**Lecturer:** Here is the problem. A conformal silicon nitride film, 8 nm thick, covers silicon fins that rise 40 nm above a flat isolation floor. It also covers a gate stack that crosses the fins, with its top at an assumed 150 nm above the floor. The stack is an electrode with a cap on it. A fluorocarbon plasma must clear the nitride from the fin sidewalls and leave a spacer on the gate sidewalls.

The etch is ideally vertical: it shortens every nitride column from the top at the same rate, an assumed 0.4 nm/s, and removes nothing sideways. Selectivity means nitride depth divided by the depth of the other material etched in the same time. Assume 16 for silicon, 4 for the cap, and no etching of the floor. All walls are vertical, and facing walls stand more than two film thicknesses apart.

Find:

1. the overetch depth and time that clear the fins;
2. the cap thickness that keeps the electrode sidewall covered, and the one that keeps the spacer at full width up to the electrode top;
3. the silicon recess and the cap thickness left.

**Student:** The film is 8 nm thick. Why not etch 8 nm and stop?

**Lecturer:** Because a vertical etch sees column height. Let $t$ be the film thickness, $H_f$ the fin height and $x$ the distance from a fin sidewall. A conformal film fills all points within $t$ of the solid, so its outer corner is a quarter circle. For $0<x<t$ the nitride column standing on the floor has height

$$h(x)=H_f+\sqrt{t^2-x^2}.$$

This grows as $x$ shrinks and tends to $H_f+t$ at the wall. The total etch depth must therefore be

$$D=H_f+t .$$

The flat film on the fin tops is gone at depth $t$. The overetch depth is the rest, $D-t=H_f=$ 40 nm. The total is 40 nm + 8 nm = 48 nm. The overetch takes 40 nm / (0.4 nm/s) = 100 s, after 20 s for the flat film.

**Student:** But the silicon fin gets shorter during overetch. Doesn't that shorten the job?

**Lecturer:** No. The nitride column beside the fin stands on the floor, and its length doesn't depend on what happens to the silicon next to it.

**Student:** Fine. Then the gate spacer loses the same depth?

**Lecturer:** Yes. Let $H_g$ be the height of the original stack top and $y$ the distance from the gate sidewall. After the etch, the spacer top is at

$$z(y)=H_g+\sqrt{t^2-y^2}-(H_f+t).$$

At the gate wall, $y\to0$, this is $H_g-H_f=$ 150 nm − 40 nm = 110 nm. The electrode top is at $H_g-C$, where $C$ is the original cap thickness. Covering the electrode sidewall requires $H_g-H_f\ge H_g-C$, so

$$C\ge H_f=\text{40 nm}.$$

A thinner cap bares an electrode strip of height $H_f-C$.

**Student:** So I order a 40 nm cap and go home.

**Lecturer:** Check the spacer width at the electrode top first. Write $u=C-H_f$, with $0\le u\le t$. Nitride is present at that level where $z(y)\ge H_g-C$, which means $\sqrt{t^2-y^2}\ge t-u$. The width is therefore

$$w=\sqrt{t^2-(t-u)^2}=\sqrt{u(2t-u)} .$$

**Student:** At $u=0$ that's zero!

**Lecturer:** Right: the spacer just meets the electrode's upper corner. With $u=$ 1 nm, the width is 3.87 nm. Full width, $w=t$, needs $u=t$, so

$$C_{\text{full}}=H_f+t=\text{48 nm}.$$

The plot below shows the spacer width $w$ at the electrode top against the extra cap thickness $u$, for the film thickness fixed at 8 nm. The width rises steeply at first and then levels off towards $t$: at $u=t/2$ it is already 87% of the full width.

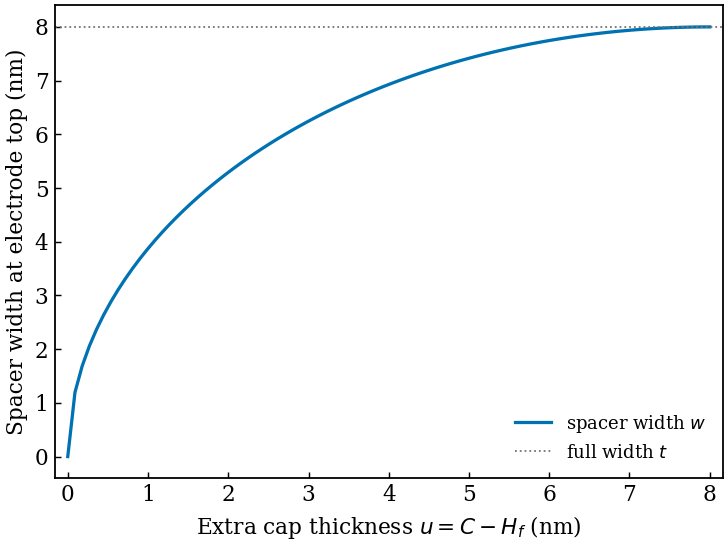

**Student:** And the plasma eats the cap too. Shouldn't I add that loss?

**Lecturer:** Not to this budget. We measured the spacer top from the original stack top, so cap erosion doesn't move it. Erosion sets a separate condition: some cap must remain above the electrode.

The fin tops and the cap top are both bared at depth $t$, so both are exposed for the overetch time $H_f/r$, where $r$ is the nitride rate. Silicon etches at $r/S$, with $S$ its selectivity. Its recess is

$$\Delta_{\text{Si}}=\frac{r}{S}\,\frac{H_f}{r}=\frac{H_f}{S}=\frac{\text{40 nm}}{\text{16}}=\text{2.50 nm}.$$

In the same way the cap loses 40 nm / 4 = 10 nm. From the full-width cap, 48 nm − 10 nm = 38 nm remains, so the electrode stays covered from above.

**Student:** Then my answers for this model are:

| Quantity | Value |
|---|---|
| Overetch depth | 40 nm |
| Overetch time | 100 s |
| Cap, sidewall just covered | 40 nm |
| Cap, full spacer width | 48 nm |
| Silicon recess | 2.50 nm |
| Full-width cap left | 38 nm |

**Lecturer:** Yes. The fin height sets the overetch, and the film thickness returns in the cap budget when you ask for full spacer width.